\textbf{Student:} You claim that the work $W$ spent on dragging a harmonic trap through a liquid obeys $P(W)/P(-W)=e^{\beta W}$ for every duration of the drag. Just after the start the particle has not yet settled into its steady lag behind the trap. Why should so simple a ratio survive the transient?

\textbf{Lecturer:} Let us compute the whole distribution and see. Take one coordinate $x$ along the drag, a liquid at rest at temperature $T$, and $\beta=1/k_{\mathrm B}T$. The trap centre sits at $vs$ at time $s$, with constant $v\neq 0$ and $0\le s\le t$, where $t>0$ is the duration. The potential is
\begin{equation}
U(x,s)=\frac{\kappa}{2}\,(x-vs)^2 .
\end{equation}
The motion is overdamped, so inertia is left out:
\begin{equation}
\gamma\,\dot x=-\kappa\,(x-vs)+\xi(s),
\label{eq:langevin}
\end{equation}
with constant friction coefficient $\gamma$ and Gaussian white noise,
\begin{equation}
\langle\xi(s)\rangle=0,\qquad \langle\xi(s)\,\xi(s')\rangle=2\gamma k_{\mathrm B}T\,\delta(s-s').
\label{eq:noise}
\end{equation}
Finally, $x(0)$ is drawn from equilibrium in the trap at the origin, independently of the later noise. The Boltzmann factor $e^{-\beta\kappa x^2/2}$ makes it Gaussian with mean zero and variance $k_{\mathrm B}T/\kappa$.

\textbf{Student:} The noise strength looks chosen to make the answer come out.

\textbf{Lecturer:} Equilibrium fixes it. Let the strength be an unknown $D$ and keep the trap at rest. With $\tau=\gamma/\kappa$, the stationary solution is a sum over past noise weighted by $e^{-u/\tau}/\gamma$, where $u$ is the age of the noise. Its variance is
\begin{equation}
\frac{D}{\gamma^2}\int_0^\infty e^{-2u/\tau}\,du=\frac{D\tau}{2\gamma^2}=\frac{D}{2\gamma\kappa}.
\end{equation}
This must equal $k_{\mathrm B}T/\kappa$, hence $D=2\gamma k_{\mathrm B}T$.

\textbf{Student:} Then which work do you mean? I would have taken the trap force times the displacement of the particle.

\textbf{Lecturer:} I mean the work done by the agent that moves the trap. The particle pulls on the trap with force $\kappa(x-vs)$. The agent balances that force while the trap advances by $v\,ds$, so
\begin{equation}
W=\int_0^t\frac{\partial U}{\partial s}\,ds=-\kappa v\int_0^t y(s)\,ds,\qquad y(s)=x(s)-vs .
\label{eq:work}
\end{equation}
Your expression is a different term of the energy balance. With the ordinary chain rule, which is the Stratonovich convention,
\begin{equation}
\Delta U=W+\int_0^t \kappa y\,\dot x\,ds=W-Q,\qquad Q=\int_0^t(\gamma\dot x-\xi)\,\dot x\,ds .
\end{equation}
The liquid exerts the force $-\gamma\dot x+\xi$ on the particle, so $Q$ is the heat given to the liquid. The second equality uses $\gamma\dot x-\xi=-\kappa y$ from (\ref{eq:langevin}). The trap force times the displacement therefore gives $Q$, and the agent's work is $W=\Delta U+Q$.

\textbf{Student:} Fine. Now solve for $y$.

\textbf{Lecturer:} Substituting $\dot x=\dot y+v$ into (\ref{eq:langevin}) and dividing by $\gamma$ gives
\begin{equation}
\dot y=-\frac{y}{\tau}-v+\frac{\xi}{\gamma}.
\end{equation}
Multiply by $e^{s/\tau}$, integrate from $0$ to $s$, and use $y(0)=x(0)$:
\begin{equation}
y(s)=-v\tau\left(1-e^{-s/\tau}\right)+x(0)\,e^{-s/\tau}+\frac1\gamma\int_0^s e^{-(s-u)/\tau}\,\xi(u)\,du .
\label{eq:y}
\end{equation}
The last two terms have mean zero. Inserting the first into (\ref{eq:work}) and using $\kappa\tau=\gamma$ yields
\begin{equation}
\langle W\rangle=\gamma v^2\int_0^t\left(1-e^{-s/\tau}\right)ds
=\gamma v^2\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:mean}
\end{equation}
The integrand is positive for $s>0$, so $\langle W\rangle>0$.

\textbf{Student:} A mean is not a distribution. The work is an integral over a correlated path, so why would it be Gaussian?

\textbf{Lecturer:} Because it is linear in independent Gaussian inputs. Put the other two terms of (\ref{eq:y}) into (\ref{eq:work}) and exchange the order of the integrals over $s$ and $u$. For fixed $u$, the time $s$ runs from $u$ to $t$:
\begin{equation}
\int_u^t e^{-(s-u)/\tau}\,ds=\tau\left(1-e^{-(t-u)/\tau}\right).
\end{equation}
With $\kappa\tau=\gamma$ again,
\begin{equation}
W-\langle W\rangle=-\gamma v\left(1-e^{-t/\tau}\right)x(0)
-v\int_0^t\left(1-e^{-(t-u)/\tau}\right)\xi(u)\,du .
\label{eq:linear}
\end{equation}
The first term is a number times a Gaussian variable. The second is a fixed weight integrated against Gaussian white noise, which is also Gaussian. The two are independent, so their sum is Gaussian and their variances add.

\textbf{Student:} And the variance has to know about the transient too.

\textbf{Lecturer:} It does. Write $E=e^{-t/\tau}$. The initial position contributes
\begin{equation}
\gamma^2v^2(1-E)^2\,\frac{k_{\mathrm B}T}{\kappa}=\gamma v^2k_{\mathrm B}T\,\tau(1-E)^2 .
\label{eq:initial}
\end{equation}
By (\ref{eq:noise}), the noise contributes
\begin{equation}
2\gamma v^2k_{\mathrm B}T\int_0^t\left(1-e^{-(t-u)/\tau}\right)^2du
=2\gamma v^2k_{\mathrm B}T\left[t-2\tau(1-E)+\frac{\tau}{2}(1-E^2)\right].
\label{eq:noisepart}
\end{equation}
Add them. Inside the common factor $\gamma v^2k_{\mathrm B}T$, the terms proportional to $\tau$ are
\begin{equation}
(1-2E+E^2)-4(1-E)+(1-E^2)=-2(1-E).
\end{equation}
The squares of $E$ cancel, and
\begin{equation}
\sigma^2=2\gamma v^2k_{\mathrm B}T\left[t-\tau(1-E)\right]=2k_{\mathrm B}T\,\langle W\rangle .
\label{eq:variance}
\end{equation}
The transient enters the mean and the variance through the same bracket.

\textbf{Student:} So the distribution has a single parameter left.

\textbf{Lecturer:} At fixed temperature, yes:
\begin{equation}
P(W)=\frac{1}{\sqrt{4\pi k_{\mathrm B}T\langle W\rangle}}
\exp\left[-\frac{(W-\langle W\rangle)^2}{4k_{\mathrm B}T\langle W\rangle}\right].
\label{eq:distribution}
\end{equation}
The prefactor cancels in the ratio, and
\begin{equation}
\ln\frac{P(W)}{P(-W)}=\frac{(W+\langle W\rangle)^2-(W-\langle W\rangle)^2}{4k_{\mathrm B}T\langle W\rangle}
=\frac{4W\langle W\rangle}{4k_{\mathrm B}T\langle W\rangle}=\beta W .
\label{eq:ratio}
\end{equation}
This holds for every $t>0$ under the stated premises.

\textbf{Student:} I object. Crooks' theorem puts the distribution of the \emph{reversed} protocol in the denominator, and you used the same $P$ twice.

\textbf{Lecturer:} Here the two coincide. The reversed protocol starts in equilibrium with the trap at $vt$ and moves it back with velocity $-v$. Shifting the origin to $vt$ turns this into our problem with $v$ replaced by $-v$. The mean (\ref{eq:mean}) and the variance (\ref{eq:variance}) contain $v^2$, so $P$ is unchanged. The free energy difference in Crooks' theorem vanishes, since $\int e^{-\beta\kappa(x-b)^2/2}\,dx$ does not depend on the trap position $b$. The theorem then reduces to (\ref{eq:ratio}).

\textbf{Student:} Does the equilibrium start matter? Suppose I place the particle precisely at the trap centre each time.

\textbf{Lecturer:} Then $x(0)=0$. The mean stays the same, but the contribution (\ref{eq:initial}) is missing:
\begin{equation}
\sigma_0^2=2k_{\mathrm B}T\langle W\rangle-\gamma v^2k_{\mathrm B}T\,\tau(1-E)^2 .
\end{equation}
The work is still Gaussian, and the logarithm of the ratio becomes $2\langle W\rangle W/\sigma_0^2$. Since $0<\sigma_0^2<2k_{\mathrm B}T\langle W\rangle$, its slope exceeds $\beta$. The missing term stays bounded while $\langle W\rangle$ grows without bound, so the slope tends to $\beta$ as $t\to\infty$. At finite $t$, the equilibrium spread of $x(0)$ supplies the part of the variance that the ratio needs.

The slope for a start at the trap centre is steepest for short drags and falls towards $\beta$ as the drag lengthens, while for the equilibrium start it equals $\beta$ at every duration. The plot shows the slope of $\ln[P(W)/P(-W)]$ as a function of $W$, in units of $\beta$, against $t/\tau$; in these units no other parameter enters.

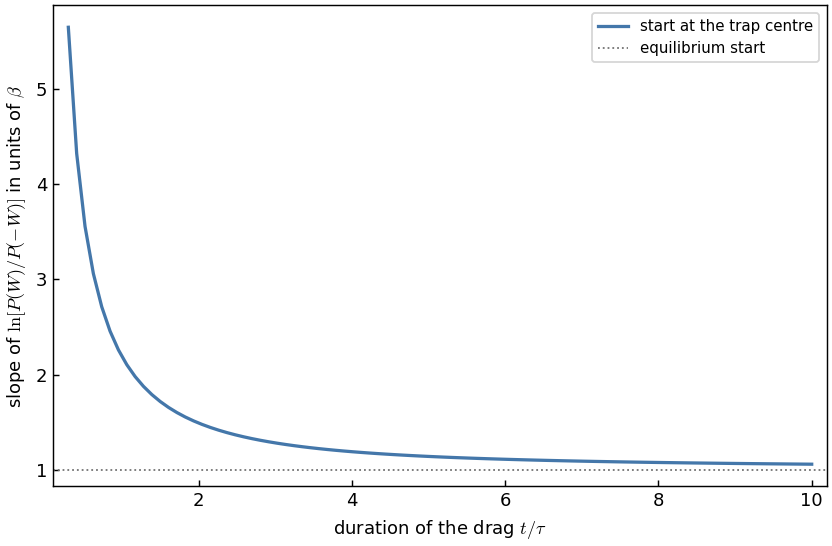

\textbf{Student:} And negative work? That sounds like a violation of the second law.

\textbf{Lecturer:} The mean is positive, and single runs scatter around it. Integrating (\ref{eq:distribution}) over $W<0$ gives
\begin{equation}
\mathrm{Prob}(W<0)=\frac12\,\mathrm{erfc}\left(\frac12\sqrt{\beta\langle W\rangle}\right).
\label{eq:negative}
\end{equation}
This probability falls as $\langle W\rangle$ grows.

\textbf{Student:} Give me numbers, then: a gold nanoparticle in glycerol.

\textbf{Lecturer:} Take a gold sphere of radius 100 nm at 300 K. Represent the glycerol by a model liquid with an assumed viscosity $\eta$ of 1 kg/(m\,s), and assume a trap stiffness $\kappa$ of 10⁻⁶ N/m. For a rigid sphere of radius $a$ without slip, in creeping flow of an unbounded liquid, Stokes' law gives $\gamma=6\pi\eta a$, here 1.88 × 10⁻⁶ kg/s. The relaxation time $\tau$ is 1.88 s. The mass of the gold does not appear, because (\ref{eq:langevin}) contains no inertia.

Drag the trap at 50 nm/s for 2 s, which is 1.06 relaxation times. Equation (\ref{eq:mean}) gives a mean work of 3.62 × 10⁻²¹ J, or 0.873 $k_{\mathrm B}T$. By (\ref{eq:variance}) the standard deviation is 1.32 $k_{\mathrm B}T$, and by (\ref{eq:negative}) a fraction 0.254 of the runs has negative work.

\textbf{Student:} And the ratio itself?

\textbf{Lecturer:} The probability density at $W=2k_{\mathrm B}T$ is 7.39 times that at $W=-2k_{\mathrm B}T$. If you place the particle at the trap centre before each run, the slope of the logarithm becomes 2.11 $\beta$ instead of $\beta$, and the same ratio of densities becomes 67.5.